Dear colleague,

The particle loading of your micro-display joint has to balance open pads against bridges between pads. Two test displays suffice to infer the model's two unknowns: the probability $\eta$ that a particle on a pad makes contact, and the area $v$ of a cell in the gap. These then fix the best loading.

## The data

The values are made up for this exercise, with counts rounded to the nearest ten. Each display has $M=$ 20000 pads of area $A_p=$ 200 µm². The loading $n$ is the number of particles per unit area of the bond plane. Each pad is assigned $m=$ 4 bridging sites in the gap, and each site is a row of $k=2$ cells of area $v$. A bridge is a choice of one particle from each cell of a site, so two particles in one cell and one in the other count as two bridges.

| Display | Loading (µm⁻²) | Counted | Count |
|---|---|---|---|
| 1 | $n_1=$ 0.01 | open pads, $O$ | 4080 |
| 2 | $n_2=$ 0.08 | bridges, $B$ | 500 |

Find $\eta$, $v$, the optimum loading and their standard errors.

## The model

I assume that particles form a Poisson process of uniform density $n$, that each particle on a pad makes contact independently with probability $\eta$, and that pads and cells do not overlap. The loadings are taken as known without error, and $\eta$ and $v$ as independent of loading.

The number of contacts on a pad is then Poisson distributed with mean $nA$, where $A=\eta A_p$. A pad is open with probability $e^{-nA}$. The particle numbers in different cells are independent with mean $vn$, so a site has $(vn)^k$ bridges on average. Giving one open and one bridge equal weight, the expected cost per pad is

$$L(n)=e^{-nA}+m(vn)^k .$$

## From counts to parameters

Equating the observed counts to their expected values gives

$$A=\frac{1}{n_1}\ln\frac{M}{O},\qquad \eta=\frac{A}{A_p},\qquad v=\frac{1}{n_2}\sqrt{\frac{B}{mM}} .$$

Hence $A=$ 159 µm², $\eta=$ 0.795 and $v=$ 0.988 µm².

## The optimum

For $k>1$, setting $L'(n)=0$ gives

$$n^{k-1}e^{nA}=\frac{A}{mkv^k}.$$

Take the power $1/(k-1)$ and multiply by $A/(k-1)$. With $W$ the principal Lambert function, defined by $W(x)e^{W(x)}=x$, the result is

$$n_*=\frac{k-1}{A}W(x),\qquad x=\frac{A}{k-1}\left[\frac{A}{mkv^k}\right]^{1/(k-1)} .$$

For $n>0$, $L''=A^2e^{-nA}+mk(k-1)v^kn^{k-2}>0$, so this is the unique minimum.

For $k=2$, $x=A^2/(2mv^2)$. Write $y=W(x)=n_*A$. The stationarity condition makes the bridge term $ye^{-y}/2$, and therefore

$$L_*=e^{-y}\left(1+\frac y2\right).$$

The data give $y=$ 6.25, $n_*=$ 0.0393 µm⁻² and $L_*=$ 0.00797. The optimum lies between the two test loadings. Since $mv^2=B/(Mn_2^2)$, a wrong value of $m$ would change the inferred $v$ but leave $n_*$ and $L_*$ unchanged.

Loading $n$ is varied in the plot of the cost $L(n)$ and its two terms, with $A=$ 159 µm², $v=$ 0.988 µm² and $m=$ 4 held fixed. The cost climbs steeply below $n_*$, where open pads dominate, and more gently above it, where bridges do. The minimum lies to the right of the crossing of the two terms, so at the best loading bridges are already more frequent than open pads.

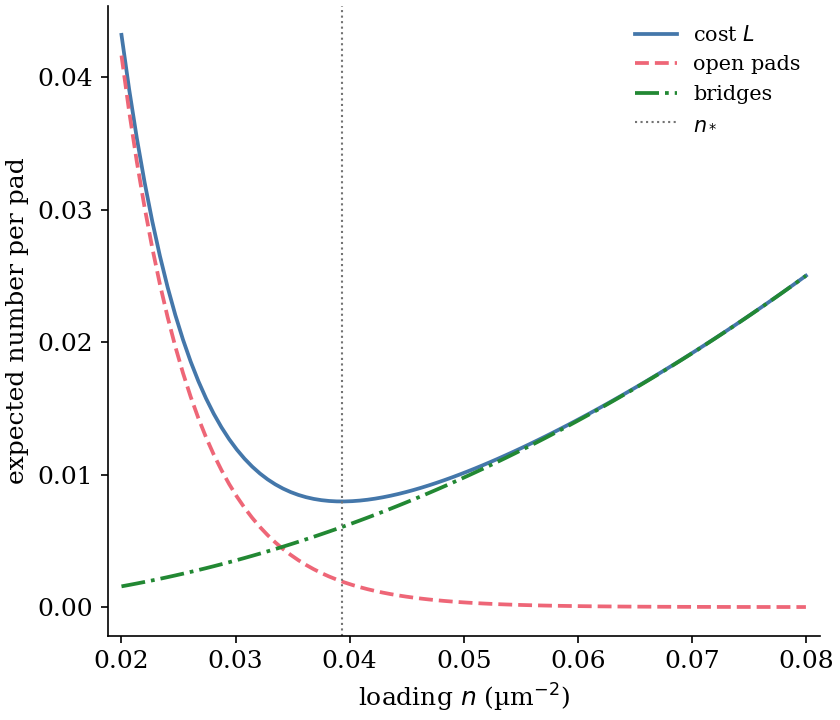

## How the errors carry through

The open count is binomial. Rounding to a step $w=$ 10 is treated as an independent error, uniform over that width, with variance $w^2/12$. Estimating the open probability by $O/M$,

$$\sigma_O^2=O\left(1-\frac OM\right)+\frac{w^2}{12}.$$

For bridges, let $\mu=vn_2$. The product of two independent Poisson numbers of mean $\mu$ has variance $(\mu+\mu^2)^2-\mu^4=\mu^2(1+2\mu)$. Summing over the $mM$ independent sites, with $mM\mu^2$ estimated by $B$, gives

$$\sigma_B^2=B(1+2\mu)+\frac{w^2}{12}.$$

To first order, the relative errors of $A$ and $v$ are

$$r_A=\frac{\sigma_O}{O\,n_1A},\qquad r_v=\frac{\sigma_B}{2B},$$

or 0.88% and 2.4%. Because $A_p$ is given, $\eta$ has the relative error $r_A$.

Differentiating $We^W=x$ gives $d\ln W=d\ln x/(1+W)$. With $d\ln x=2(d\ln A-d\ln v)$,

$$d\ln n_*=\frac{(1-y)\,d\ln A-2\,d\ln v}{1+y}.$$

For the cost, the shift of $n_*$ drops out at first order because $L'(n_*)=0$, which leaves

$$d\ln L_*=\frac{2y}{2+y}\,(d\ln v-d\ln A).$$

The two displays are independent, so the contributions add in quadrature:

$$\frac{\sigma_{n_*}}{n_*}=\frac{\sqrt{(y-1)^2r_A^2+4r_v^2}}{1+y},\qquad
\frac{\sigma_{L_*}}{L_*}=\frac{2y}{2+y}\sqrt{r_A^2+r_v^2}.$$

## The answer

| Quantity | Estimate | Standard error |
|---|---|---|
| $\eta$ | 0.795 | 0.007 |
| $v$ (µm²) | 0.988 | 0.024 |
| $n_*$ (µm⁻²) | 0.0393 | 0.0004 |
| $L_*$ | 0.00797 | 0.00031 |

Since $r_v>r_A$, the bridge count contributes more than the open count to the error of $L_*$.

A relative error $\varepsilon$ in the loading itself raises the cost, to second order, by the fraction $\varepsilon^2y(1+y)/(2+y)$. One standard error in $n_*$ therefore costs 0.047% of $L_*$.